Peak reflectance of an AlAs/GaAs quarter-wave mirror at 980 nm

PROBLEM

A Bragg mirror on a GaAs substrate consists of N = 20 pairs. Each pair has a GaAs layer on the side of the ambient and an AlAs layer on the side of the substrate. The order is therefore

ambient | GaAs AlAs | GaAs AlAs | … | GaAs AlAs | GaAs substrate.

Data and premises:

• Light of vacuum wavelength λ₀ = 980 nm arrives at normal incidence from vacuum, with index n₀ = 1.
• The refractive indices at λ₀ are assumed parameters of the model: nH = 3.5 for GaAs and nL = 2.95 for AlAs. The substrate has ns = nH.
• Every layer is a quarter wave thick at λ₀, except where a part of the problem says otherwise.
• The layers are uniform, isotropic, nonmagnetic and lossless, with flat interfaces. The substrate is lossless and so thick that no wave returns from its rear side.

Find

(a) the layer thicknesses and the total thickness of the stack;
(b) the reflectance R at λ₀;
(c) the smallest number of pairs that gives R ≥ 99.9 %;
(d) the answers to (b) and (c) when the light arrives from inside GaAs instead of vacuum;
(e) a proof that quarter-wave layers give the highest reflectance for these indices and this layer order, and the reflectance when every layer is 2 % too thin;
(f) the reflectance from vacuum when the AlAs index is 1 % higher than assumed and the thicknesses are readjusted to a quarter wave.

SOLUTION

Photon energy and gaps

The photon energy is hc/λ₀ = 1.27 eV. The compiled band gaps at 300 K are 1.42 eV for GaAs and 2.16 eV for AlAs (Wing 2021). One photon alone cannot supply the energy to cross either gap. The model sets all absorption to zero, so the fraction 1 − R enters the substrate.

(a) Thicknesses

A layer of index n and thickness d has the phase thickness δ = 2πnd/λ₀. A quarter wave means δ = π/2, hence d = λ₀/(4n):

dH = 980 nm/(4 × 3.5) = 70 nm of GaAs
dL = 980 nm/(4 × 2.95) = 83.1 nm of AlAs

The stack measures N(dH + dL) = 3061 nm.

(b) Reflectance at the design wavelength

Step 1: fields across one layer. Let z point into the stack, and let the time factor be exp(−iωt). With k = 2πn/λ₀, the fields in a layer are

E(z) = A exp(ikz) + B exp(−ikz)
Z₀H(z) = n[A exp(ikz) − B exp(−ikz)]

where Z₀ is the impedance of vacuum. Eliminating A and B links the front face, z = 0, to the back face, z = d:

E(0) = cos δ · E(d) − (i/n) sin δ · Z₀H(d)
Z₀H(0) = −i n sin δ · E(d) + cos δ · Z₀H(d)

Step 2: a quarter-wave layer. Define the admittance at a plane as Y = Z₀H/E, a pure number. For δ = π/2 the cosines vanish, and the ratio of the two lines is

Y(0) = n²/Y(d).

Both tangential fields are continuous at an interface, so Y passes unchanged from one layer to the next.

Step 3: the whole stack. The substrate carries a forward wave alone, so the admittance at its surface is ns. The AlAs layer next to it turns this into nL²/ns. The GaAs layer above turns that into nH²ns/nL². One pair thus multiplies the admittance by (nH/nL)², and N pairs give

Y = ns (nH/nL)^(2N).

Step 4: reflection. In the ambient, an incident wave of unit amplitude and a reflected wave r give E = 1 + r and Z₀H = n₀(1 − r) at the front face. Setting their ratio equal to Y yields

r = (n₀ − Y)/(n₀ + Y)
R = [(n₀ − Y)/(n₀ + Y)]²
1 − R = 4n₀Y/(n₀ + Y)²

Step 5: numbers.

Y = 3.5 × (3.5/2.95)^40 = 3265
1 − R = 0.00122
R = 99.878 %

(c) Pairs needed for 99.9 %

Since Y > n₀, the square root of R is (Y − n₀)/(Y + n₀). Let Rt be the target reflectance. The condition R ≥ Rt then becomes

Y/n₀ ≥ q, with q = (1 + √Rt)/(1 − √Rt) = 3998.

Inserting Y and taking logarithms gives

N ≥ ln(q n₀/ns)/[2 ln(nH/nL)] = 20.59.

The smallest whole number is N = 21. It leaves 1 − R = 8.70 × 10⁻⁴, while one pair fewer leaves 0.00122, which misses the target.

(d) Incidence from inside GaAs

The formula keeps its form, with n₀ replaced by nH. Because ns = nH as well, the ratio that sets the reflectance is

Y/nH = (nH/nL)^(2N) = 932.9.

For N = 20 this gives 1 − R = 0.00428 and R = 99.572 %. The mirror transmits more than it does for light from vacuum, because the reflecting step from vacuum to GaAs is missing.

The target now requires

N ≥ ln q/[2 ln(nH/nL)] = 24.26,

so N = 25 pairs. A pair count found for vacuum incidence must therefore be recalculated before it is used for light that starts in GaAs.

Light from inside GaAs needs more pairs to reach the target than light from vacuum, although the transmitted fraction falls almost exponentially with N in both cases. The curves show 1 − R at λ₀ = 980 nm for quarter-wave layers with nH = 3.5 and nL = 2.95, and the horizontal line marks R = 99.9 %. N is drawn as a continuous variable, so the pair count required is the first whole number at or beyond each crossing.

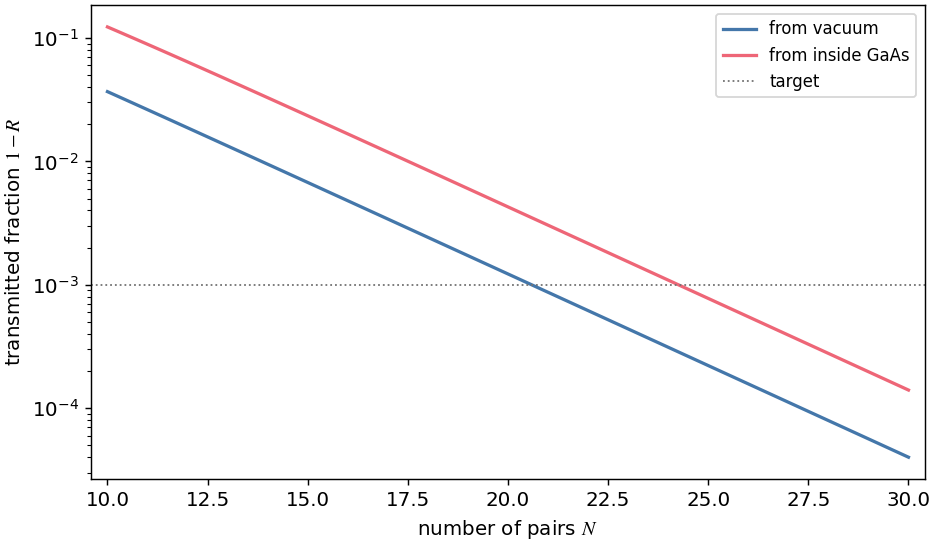

(e) Why the quarter wave gives the peak

Number the media from 0 (ambient) to 2N + 1 (substrate), and let interface j separate media j and j + 1. Its own reflection coefficient is

rⱼ = (nⱼ − nⱼ₊₁)/(nⱼ + nⱼ₊₁).

Let Γⱼ be the ratio of backward to forward amplitude just in front of interface j. Just behind that interface the ratio is g = Γⱼ₊₁ exp(2iδⱼ₊₁), because the light crosses layer j + 1 twice. The admittance there is nⱼ₊₁(1 − g)/(1 + g). Inserting it into the reflection formula of step 4, with nⱼ as the index in front, gives

Γⱼ = (rⱼ + g)/(1 + rⱼg).

The recursion starts at the substrate with Γ = r for the last interface. Taking the squared modulus, one finds

1 − |Γⱼ|² = (1 − rⱼ²)(1 − |g|²)/(1 + rⱼ²|g|² + 2rⱼ Re g).

The denominator is largest when rⱼg is real and not negative. Hence

|Γⱼ| ≤ (|rⱼ| + |g|)/(1 + |rⱼ||g|).

The right side rises with |g|, since its derivative is (1 − rⱼ²)/(1 + |rⱼ||g|)² > 0. The highest possible |Γ₀| is therefore reached if equality holds at every interface.

Quarter-wave layers achieve this. The coefficients alternate in sign: negative from vacuum to GaAs, positive from GaAs to AlAs, negative from AlAs to GaAs, and so on. A quarter wave has exp(2iδ) = −1, which reverses the sign of Γⱼ₊₁ and makes it agree with that of rⱼ. All contributions then reinforce one another. For the given indices and layer order, no other set of thicknesses gives a higher R. With indices that do not depend on wavelength, the same bound makes λ₀ a wavelength of peak reflectance.

The bound also checks part (b). With equality throughout, the values of artanh|rⱼ| add up, and artanh|rⱼ| = ½|ln(nⱼ/nⱼ₊₁)|. The sum over the stack is

artanh √R = ½ ln(nH/n₀) + N ln(nH/nL) = ½ ln(Y/n₀),

which is the result of step 4 in another form.

Now let every layer be 2 % too thin. Each phase thickness becomes δ = (1 − x)π/2 with x = 2 %. The two lines of step 1 form the matrix

M(n) = [cos δ, −(i/n) sin δ; −i n sin δ, cos δ],

with the semicolon separating its rows. The fields at the front face, for unit E at the substrate, are

[E; Z₀H] = [M(nH) M(nL)]^N [1; ns].

Their ratio Y is now complex, and R = |(n₀ − Y)/(n₀ + Y)|². For vacuum incidence and N = 20, the product gives

1 − R = 0.00178, R = 99.822 %.

The thickness error multiplies the transmitted fraction by 1.45.

(f) Effect of the assumed AlAs index

Raising nL by the fraction y = 1 % divides Y by (1 + y)^(2N) = 1.49. The new values are

Y = 2193
1 − R = 0.00182
R = 99.818 %

The exponent 2N amplifies a small error in the index ratio. A calculated transmission of this mirror thus needs an index ratio known much more closely than the transmission itself.

RESULT

For the model mirror with 20 pairs, the peak reflectance at 980 nm is 99.878 % from vacuum and 99.572 % from inside GaAs. The target of 99.9 % takes 21 pairs in the first case and 25 in the second.